\section*{Question: Why does the shape of the relaxation function drop out of the cooling-rate dependence of the fictive temperature?}

I am modelling an aluminoborosilicate carrier glass that is cooled quickly as it leaves a fusion draw. I describe its structure by a fictive temperature that relaxes in reduced time, with a molar activation enthalpy $H$. I would like to obtain the frozen fictive temperature $T_F$ at a cooling rate $q$ from
\begin{equation}\label{eq:claim}
\frac{d\ln q}{d(1/T_F)}=-\frac{H}{R},
\end{equation}
where $R$ is the gas constant. But my relaxation function is not an exponential, and my relaxation time depends on the fictive temperature itself. How can both features be missing from this formula? Is it an equality or the first term of an expansion? And how do I get from it to the shrinkage of a drawn carrier that is reheated and then cooled slowly?

\section*{Answer}

Equation~\eqref{eq:claim} is the leading term of an expansion in $RT_F/H$. Under the premises below, the next term replaces $H$ by $H+2RT_F$, whatever the relaxation function, and the shape of that function enters the slope at second order. To show this, we scale the equations so that the cooling rate survives in a single small parameter. The nonlinear equations then need not be solved to find the slope.

\subsection*{Premises}

\textbf{Premise 1: one fictive temperature.} The glass is free of stress and has a uniform absolute temperature $T(t)$. Any length $\ell$ marked on it obeys
\begin{equation}\label{eq:length}
\ln\frac{\ell}{\ell_0}=\alpha_g T+\alpha_s T_f ,
\end{equation}
with constants $\ell_0$, $\alpha_g$ and $\alpha_s>0$. This defines the fictive temperature $T_f$, with the convention that $T_f=T$ in equilibrium. The linear expansion coefficient is thus $\alpha_g$ at frozen structure and $\alpha_g+\alpha_s$ in the equilibrium liquid.

\textbf{Premise 2: superposition in reduced time.} With a relaxation time $\tau(T,T_f)$, the reduced time is
\begin{equation}\label{eq:xi}
\xi(t)=\int_0^t\frac{dt_1}{\tau\bigl(T(t_1),T_f(t_1)\bigr)} .
\end{equation}
A temperature step $\delta T$ at time $t_1$ contributes $-\delta T\,M\bigl(\xi(t)-\xi(t_1)\bigr)$ to $T_f-T$ at a later time $t$, and the contributions of all steps add. The relaxation function $M(s)$ is the same at all temperatures. It is continuous, continuously differentiable for $s>0$, and falls monotonically from $M(0)=1$ to zero with a finite integral $\int_0^\infty M\,ds$. Hence $m(s)=-dM/ds$ is non-negative and integrates to one. We write $\langle f\rangle=\int_0^\infty f(s)\,m(s)\,ds$ for averages with this weight.

\textbf{Premise 3: activated relaxation time.} The relaxation time has the Tool--Narayanaswamy--Moynihan form
\begin{equation}\label{eq:tau}
\tau(T,T_f)=\tau_0\exp\left[\frac{xH}{RT}+\frac{(1-x)H}{RT_f}\right],
\end{equation}
with constants $\tau_0>0$, $H>0$ and $0<x\le1$. In equilibrium it reduces to $\tau_e(T)=\tau_0\exp(H/RT)$. So $H$ is the activation enthalpy of the equilibrium liquid, while $xH$ is the activation enthalpy at fixed structure.

\textbf{Premise 4: steady cooling from equilibrium.} The glass starts in equilibrium at $T_0$ and is cooled with $dT/dt=-q$, where $q$ is a positive constant. We express that the start is forgotten by taking $T_0\to\infty$ in the equations, and we define $T_F$ as the limit of $T_f$ for $T\to0$.

A fifth premise, on regularity, is stated in Step 3, once the scaled variables are defined.

\subsection*{Step 1: Replace time by temperature}

Adding the contributions of Premise 2 for a continuous temperature history gives
\begin{equation}\label{eq:memory}
T_f(t)=T(t)-\int_0^t M\bigl(\xi(t)-\xi(t_1)\bigr)\frac{dT}{dt_1}\,dt_1 .
\end{equation}
During steady cooling $dt=-dT/q$, so $T$ can serve as the independent variable. Define
\begin{equation}\label{eq:s}
s(T)=\frac1q\int_0^T\frac{dT_1}{\tau\bigl(T_1,T_f(T_1)\bigr)} .
\end{equation}
This is the reduced time that has still to elapse when the glass passes through $T$. It is finite, because $\tau\ge\tau_0$. The reduced time spent between a higher temperature $T_1$ and a lower one $T$ is $s(T_1)-s(T)$, and Eq.~\eqref{eq:memory} becomes
\begin{equation}\label{eq:TfT}
T_f(T)=T+\int_T^{T_0}M\bigl(s(T_1)-s(T)\bigr)\,dT_1 .
\end{equation}

We must check that this integral stays finite as $T_0\to\infty$. Since $M\ge0$, we have $T_f\ge T$ throughout the cooling. By Eq.~\eqref{eq:tau}, the relaxation time at every temperature $T_1\ge T$ is then at most $\tau_e(T)$, so that $s(T_1)-s(T)\ge(T_1-T)/[q\tau_e(T)]$. Because $M$ does not increase, it follows that
\begin{equation}\label{eq:bound}
0\le T_f(T)-T\le q\,\tau_e(T)\int_0^\infty M(s)\,ds .
\end{equation}
The bound is finite by Premise 2 and does not contain $T_0$.

Now let $T_0\to\infty$ and $T\to0$. The function $s(T)$ is strictly increasing and has an inverse $T(s)$. An integration by parts gives
\begin{equation}\label{eq:TF}
T_F=\int_0^\infty M\bigl(s(T)\bigr)\,dT=\bigl\langle T(s)\bigr\rangle .
\end{equation}
The boundary term $TM$ vanishes at infinity because the integrand is monotonic and integrable. The frozen fictive temperature is therefore a weighted mean of the temperatures passed through, and the weight is set by the reduced time that remained at each.

\subsection*{Step 2: Let the cooling rate choose the temperature scale}

The logarithmic slope of the equilibrium relaxation time is $d\ln\tau_e/dT=-H/RT^2$, which defines a temperature interval $RT^2/H$. Let $T_q$ be the temperature at which the glass cools through this interval in one equilibrium relaxation time:
\begin{equation}\label{eq:Tq}
q\,\tau_e(T_q)=\frac{RT_q^2}{H}.
\end{equation}
The left side decreases from infinity as $T_q$ rises from zero, and the right side increases from zero without bound, so there is one solution for each $q$. Equation~\eqref{eq:Tq} is a definition, and it involves neither $M$ nor $x$. Put
\begin{equation}\label{eq:eps}
\varepsilon=\frac{RT_q}{H},\qquad \Delta=\frac{RT_q^2}{H}=\varepsilon T_q .
\end{equation}
Then Eq.~\eqref{eq:Tq} and its logarithmic derivative read
\begin{equation}\label{eq:qeps}
q=\frac{H}{R\tau_0}\,\varepsilon^2e^{-1/\varepsilon},\qquad
\frac{d\ln q}{d\varepsilon}=\frac{1+2\varepsilon}{\varepsilon^2}.
\end{equation}
The derivative is positive, so for a given glass $\varepsilon$ labels the cooling rates one to one.

\subsection*{Step 3: Scale the equations}

Measure both temperatures from $T_q$ in units of $\Delta$:
\begin{equation}\label{eq:scaled}
T=T_q(1+\varepsilon\theta),\qquad T_f=T_q(1+\varepsilon\varphi).
\end{equation}
Absolute zero lies at $\theta=-1/\varepsilon$. The Arrhenius exponent becomes
\begin{equation}\label{eq:g}
\frac{H}{RT}=\frac{1}{\varepsilon(1+\varepsilon\theta)}=\frac1\varepsilon-g(\theta),\qquad
g(\theta)=\frac{\theta}{1+\varepsilon\theta},
\end{equation}
and likewise $H/RT_f=1/\varepsilon-g(\varphi)$. In Eq.~\eqref{eq:tau} the two terms $1/\varepsilon$ carry the weights $x$ and $1-x$, which add to one. They combine into the factor $\tau_e(T_q)$:
\begin{equation}\label{eq:tauscaled}
\tau=\tau_e(T_q)\exp\bigl[-x\,g(\theta)-(1-x)\,g(\varphi)\bigr].
\end{equation}
Insert this into Eq.~\eqref{eq:s} with $dT=\Delta\,d\theta$. The prefactor is $\Delta/[q\tau_e(T_q)]$, which equals one by Eq.~\eqref{eq:Tq}. Equations~\eqref{eq:s} and \eqref{eq:TfT} turn into
\begin{equation}\label{eq:sscaled}
s(\theta)=\int_{-1/\varepsilon}^{\theta}\exp\bigl[x\,g(\theta_1)+(1-x)\,g\bigl(\varphi(\theta_1)\bigr)\bigr]\,d\theta_1 ,
\end{equation}
\begin{equation}\label{eq:phiscaled}
\varphi(\theta)=\theta+\int_\theta^\infty M\bigl(s(\theta_1)-s(\theta)\bigr)\,d\theta_1 .
\end{equation}
No term has been dropped. The quantities $q$, $\tau_0$ and $H$ appear in this pair of equations through $\varepsilon$ alone. For given $x$ and $M$, the frozen value of $\varphi$ is therefore a function of $\varepsilon$, which we call $C(\varepsilon)$. By Eq.~\eqref{eq:TF},
\begin{equation}\label{eq:C}
T_F=T_q\bigl[1+\varepsilon C(\varepsilon)\bigr],\qquad C(\varepsilon)=\bigl\langle\theta(s)\bigr\rangle .
\end{equation}

\textbf{Premise 5: regularity.} We consider those $x$ and $M$ for which Eqs.~\eqref{eq:sscaled} and \eqref{eq:phiscaled} have a unique solution, and for which $C(\varepsilon)$ is finite and continuously differentiable on an interval that includes $\varepsilon=0$ and the values of interest. We write $C_0=C(0)$, and a prime denotes $d/d\varepsilon$.

At $\varepsilon=0$ we have $g(\theta)=\theta$, the lower limit in Eq.~\eqref{eq:sscaled} is $-\infty$, and the cooling rate has left the equations. In this limit all cooling rates share one curve $\varphi(\theta)$. The relaxation function and $x$ decide what the curve looks like, and so they decide the offset $C_0\Delta$ of $T_F$ from $T_q$. The cooling rate decides where the curve sits on the temperature axis. A change of $q$ moves $T$ and $T_f$ together, so the relaxation time responds with the sum $xH+(1-x)H=H$. This is why the slope will contain $H$ and not $xH$.

\subsection*{Step 4: Differentiate}

Apply Eq.~\eqref{eq:g} to the frozen value:
\begin{equation}\label{eq:invTF}
\frac{H}{RT_F}=\frac1\varepsilon-c(\varepsilon),\qquad
c(\varepsilon)=\frac{C(\varepsilon)}{1+\varepsilon C(\varepsilon)} .
\end{equation}
The denominator equals $T_F/T_q$ and is positive, so $c$ is continuously differentiable by Premise 5. Then
\begin{equation}\label{eq:dinv}
\frac{H}{R}\,\frac{d(1/T_F)}{d\varepsilon}=-\frac{1+\varepsilon^2c'(\varepsilon)}{\varepsilon^2}.
\end{equation}
Divide the derivative in Eq.~\eqref{eq:qeps} by this one. Wherever $1+\varepsilon^2c'\ne0$, which holds for small enough $\varepsilon$ because $c'$ is bounded,
\begin{equation}\label{eq:slope}
\boxed{\;\frac{d\ln q}{d(1/T_F)}=-\frac{H}{R}\,\frac{1+2\varepsilon}{1+\varepsilon^2c'(\varepsilon)}\;}
\end{equation}
All dependence on the relaxation function and on $x$ is contained in $c'$, and $c'$ is multiplied by $\varepsilon^2$. For $\varepsilon\to0$ the second fraction tends to one, which proves Eq.~\eqref{eq:claim} as the leading term for every $M$ and $x$ that the premises admit.

To display the corrections, define the apparent activation enthalpy $H_{\mathrm{app}}=-R\,d\ln q/d(1/T_F)$ and expand:
\begin{equation}\label{eq:series}
\frac{H_{\mathrm{app}}}{H}=1+2\varepsilon-c'(0)\,\varepsilon^2+o(\varepsilon^2).
\end{equation}
Equation~\eqref{eq:C} gives $RT_F/H=\varepsilon+\varepsilon^2C$, so the auxiliary temperature $T_q$ can be removed from the first-order term:
\begin{equation}\label{eq:Happ}
H_{\mathrm{app}}=H+2RT_F-H\bigl[c'(0)+2C_0\bigr]\varepsilon^2+H\,o(\varepsilon^2).
\end{equation}
The term $2RT_F$ comes from the factor $\varepsilon^2$ in Eq.~\eqref{eq:qeps}, that is, from the widening of the interval $\Delta$ as the transition moves to higher temperature. It is the same for all shapes. Since $d\ln T_F^2/d(1/T_F)=-2T_F$, it can be absorbed into the logarithm:
\begin{equation}\label{eq:corrected}
\frac{d\ln(q/T_F^2)}{d(1/T_F)}=-\frac{H}{R}\bigl[1+O(\varepsilon^2)\bigr].
\end{equation}

\subsection*{Step 5: The intercept and the comparison of two rates}

Equation~\eqref{eq:invTF} implies $\tau_e(T_F)=\tau_e(T_q)e^{-c}$. Combining this with Eqs.~\eqref{eq:Tq} and \eqref{eq:C} gives
\begin{equation}\label{eq:intercept}
q\,\tau_e(T_F)=\frac{RT_F^2}{H}\,e^{-b(\varepsilon)},\qquad
b=c+2\ln(1+\varepsilon C).
\end{equation}
For $\varepsilon\to0$, $b$ tends to $C_0$. The shape of the relaxation function thus enters the intercept of $\ln q$ against $1/T_F$ already at zeroth order, and predicting $T_F$ from $\tau_e$ requires knowledge of $M$ and $x$.

Take the logarithm of Eq.~\eqref{eq:intercept} for two rates $q_1$ and $q_2$ and subtract:
\begin{equation}\label{eq:two}
\ln\frac{q_1}{q_2}=\frac HR\left(\frac1{T_{F2}}-\frac1{T_{F1}}\right)+2\ln\frac{T_{F1}}{T_{F2}}-\bigl[b(\varepsilon_1)-b(\varepsilon_2)\bigr].
\end{equation}
The constant $C_0$ cancels. By Eq.~\eqref{eq:qeps}, $\varepsilon_1-\varepsilon_2$ is of order $\varepsilon^2\ln(q_1/q_2)$, and so is the last bracket, because $b'$ is bounded. Keeping the first term on the right gives the integral of Eq.~\eqref{eq:claim}. Keeping the first two gives the integral of Eq.~\eqref{eq:corrected} without its remainder. In either form, one known pair $(q_2,T_{F2})$ and the enthalpy $H$ give the frozen fictive temperature at another rate.

\subsection*{Step 6: The shape terms for $x=1$}

For $x=1$ the relaxation time does not depend on $T_f$, and Eq.~\eqref{eq:s} can be integrated directly. With the exponential integral $E_2(u)=\int_1^\infty v^{-2}e^{-uv}\,dv$, the substitution $T_1=T/v$ gives
\begin{equation}\label{eq:sE2}
s=\frac{T}{q\tau_0}E_2\!\left(\frac{H}{RT}\right)
=\frac{1+\varepsilon\theta}{\varepsilon}\,e^{1/\varepsilon}\,E_2\!\left(\frac{1}{\varepsilon(1+\varepsilon\theta)}\right).
\end{equation}
Splitting the integral in Eq.~\eqref{eq:TF} at $T_q$ reduces the offset to quadratures:
\begin{equation}\label{eq:Cquad}
C=\int_0^\infty M\bigl(s(\theta)\bigr)\,d\theta-\int_{-1/\varepsilon}^0\bigl[1-M\bigl(s(\theta)\bigr)\bigr]\,d\theta .
\end{equation}
The slope also follows by a second route. At fixed $T$, Eq.~\eqref{eq:sE2} gives $\partial s/\partial\ln q=-s$. Differentiating Eq.~\eqref{eq:TF} under the integral then yields $dT_F/d\ln q=\int_0^\infty s\,m(s)\,dT$. Since $H_{\mathrm{app}}=RT_F^2/(dT_F/d\ln q)$,
\begin{equation}\label{eq:J}
\frac{H_{\mathrm{app}}}{H}=\frac{(1+\varepsilon C)^2}{J},\qquad
J=\int_{-1/\varepsilon}^\infty s(\theta)\,m\bigl(s(\theta)\bigr)\,d\theta .
\end{equation}

To find $C_0$ and $c'(0)$, insert $e^{g(\theta)}=e^\theta[1-\varepsilon\theta^2+O(\varepsilon^2)]$ into Eq.~\eqref{eq:sscaled} and integrate:
\begin{equation}\label{eq:sexp}
s=e^\theta\bigl[1-\varepsilon(\theta^2-2\theta+2)+O(\varepsilon^2)\bigr].
\end{equation}
Taking the logarithm and solving for $\theta$ at fixed $L=\ln s$ gives
\begin{equation}\label{eq:thetaL}
\theta=L+\varepsilon\,(L^2-2L+2)+O(\varepsilon^2).
\end{equation}
We take $M$ such that $\langle L^2\rangle$ is finite and this expansion may be averaged term by term. Then $C_0=\langle L\rangle$ and $C'(0)=\langle L^2\rangle-2\langle L\rangle+2$. Equation~\eqref{eq:invTF} gives $c'(0)=C'(0)-C_0^2$, so
\begin{equation}\label{eq:moments}
C_0=\langle L\rangle,\qquad
c'(0)=\bigl(\langle L^2\rangle-\langle L\rangle^2\bigr)-2\langle L\rangle+2 .
\end{equation}
The mean of $\ln s$ sets the intercept. The bracket $c'(0)+2C_0$ in Eq.~\eqref{eq:Happ} equals the variance of $\ln s$ plus 2, so a broader relaxation function lowers $H_{\mathrm{app}}$ at second order for a given $T_F$.

For the stretched exponential $M=\exp(-s^\beta)$ with $0<\beta\le1$, put $w=s^\beta$. Then $m\,ds=e^{-w}dw$ and $\langle w^k\rangle=\Gamma(1+k)$. The first two derivatives of $\ln\Gamma(1+k)$ at $k=0$ give the mean $-\gamma$ and the variance $\pi^2/6$ of $\ln w$, where $\gamma$ is Euler's constant. With $L=(\ln w)/\beta$,
\begin{equation}\label{eq:kww}
C_0=-\frac\gamma\beta,\qquad c'(0)=\frac{\pi^2}{6\beta^2}+\frac{2\gamma}{\beta}+2 .
\end{equation}

\subsection*{Numerical illustration: a fusion-drawn carrier}

Take a model of an aluminoborosilicate carrier glass that obeys the premises. All its parameters are assumed, and the results belong to the model. We assume $H$ = 600 kJ/mol, an equilibrium relaxation time of 100 s at 1000 K (which fixes $\tau_0$), $x=1$, a stretched exponential with $\beta$ = 0.5, and $\alpha_s$ = 8 ppm/K. The sheet is assumed to leave the draw at a constant cooling rate $q_1$ = 30 K/s. A carrier of diameter 300 mm cut from it is reheated to equilibrium and cooled at an assumed rate $q_2$ = 0.03 K/s.

For the draw, Eq.~\eqref{eq:Tq} gives $T_q$ = 1078.1 K, so that $\varepsilon$ = 0.0149 and $\Delta$ = 16.1 K. The table lists $C$ and $T_F$ at this rate from Eqs.~\eqref{eq:Cquad} and \eqref{eq:C}, for the model glass and for two other assumed values of $\beta$. The last two columns compare the quadrature \eqref{eq:J} with the expansion \eqref{eq:series}, evaluated with Eq.~\eqref{eq:kww}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\beta$ & $C$ & $T_F$ (K) & $H_{\mathrm{app}}/H$, quadrature & $H_{\mathrm{app}}/H$, expansion\\
\hline
1 & -0.506 & 1069.9 & 1.0289 & 1.0288\\
1/2 & -0.992 & 1062.1 & 1.0278 & 1.0274\\
1/3 & -1.432 & 1055.0 & 1.0262 & 1.0254\\
\hline
\end{tabular}
\end{center}

Going from $\beta=1$ to $\beta=1/3$ lowers $T_F$ by 14.9 K. It changes $H_{\mathrm{app}}/H$ by 0.0027, which is less than a fifth of the common correction $2\varepsilon$ = 0.0299.

The expansion \eqref{eq:series} of Step 4 is plotted against $\varepsilon$ for $x=1$ and the three values of $\beta$, with $c'(0)$ from Eq.~\eqref{eq:kww}; the points are the quadratures of the table at $\varepsilon$ = 0.0149. All curves leave $H_{\mathrm{app}}=H$ along the same line $1+2\varepsilon$. The shape of the relaxation function separates them only at second order, and the broadest function falls furthest below that line.

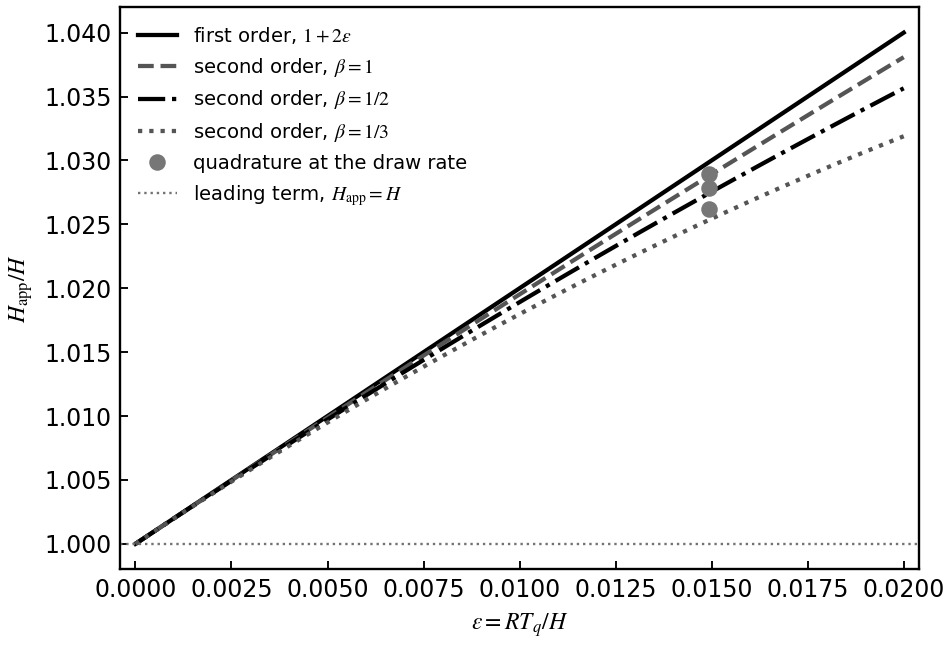

For $\beta$ = 0.5 the drawn glass has $T_{F1}$ = 1062.1 K, and the same quadrature at the slow rate gives $T_{F2}$ = 966.4 K. Starting from equilibrium at 1500 K and stopping at 300 K in Eq.~\eqref{eq:TfT}, in place of the limits of Premise 4, reproduces both values to one part in a million.

Now predict $T_{F1}$ from $T_{F2}$ without using the relaxation function. The first term of Eq.~\eqref{eq:two}, which is your formula, gives 1064.9 K, too high by 2.8 K. Including the term $2\ln(T_{F1}/T_{F2})$ gives 1062.0 K, too low by 0.15 K, an error less than a tenth as large.

Finally, compare the carrier before and after the slow cooling at the same temperature, with its structure frozen. The term $\alpha_gT$ in Eq.~\eqref{eq:length} cancels, leaving
\begin{equation}\label{eq:shrink}
\ln\frac{\ell_1}{\ell_2}=\alpha_s\,(T_{F1}-T_{F2}).
\end{equation}
The fictive temperature falls by 95.7 K, so the model carrier contracts by a strain of 766 ppm, and its diameter of 300 mm shrinks by 0.230 mm.